# Fast photons and two levels of Be³⁺

The electromagnetic field fluctuates even in empty space, and this shifts the levels of the single electron in Be³⁺. The figure shows how photons of each energy $k$ contribute to the shifts of 2s and 2p, calculated without relativity or spin. Equal widths are equal steps of $\ln k$, so areas, negative below zero, measure shifts. Curves B and C belong to the two levels, in an order you must find. C's infinite areas, cut off equally close to the dotted line, cancel to leave a finite shift. Line A is a reference: one of the levels, if its electron always responded as if free.

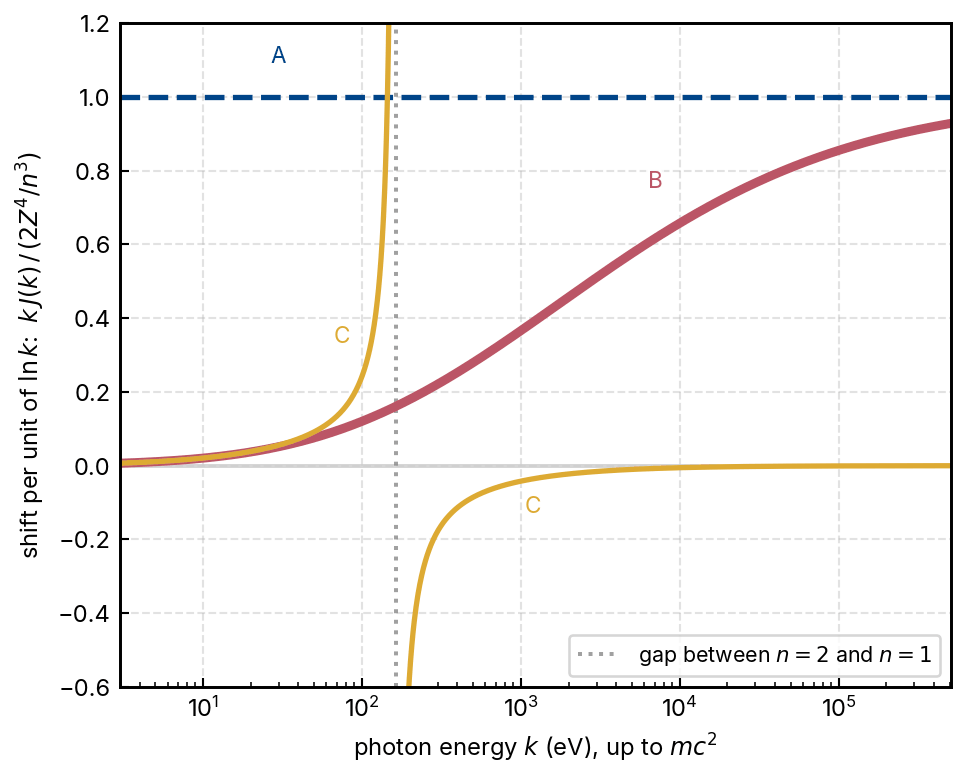

## Exercise

In this calculation, one photon can link an s state only to p states.

1. Which curve is 2s, and which is 2p?
2. The right-hand edge, $mc^2$, is a chosen limit, where the non-relativistic theory fails. Halve this limit. How much area does each curve lose?
3. Explain the difference physically.

## Solution

**1.** Curve C blows up at the dotted line, where a photon carries exactly the energy released in a fall to $n=1$. The only state there is 1s. One photon can link it to 2p but not to 2s, so C is 2p. B passes the line smoothly: it is 2s.

**2.** Halving the limit removes a strip of width $\ln 2\approx0.69$. B is about 0.9 high there, so it loses $0.69\times0.9\approx0.6$. C lies on the zero line and loses practically nothing.

**3.** A fast field shakes the electron around its mean position, so it feels the nuclear potential averaged over a tiny surrounding region. For a $1/r$ potential, the average over a sphere equals the value at its centre, unless the sphere encloses the nucleus. Shaking therefore costs energy only at the nucleus, where it keeps the electron from the deepest part of the well.

A 2s electron has a finite probability density there; for 2p it is zero. That is why the fast-photon contribution vanishes for 2p, while B climbs towards A. The small shift left to 2p comes from slower photons, which meet a bound electron, not a free one.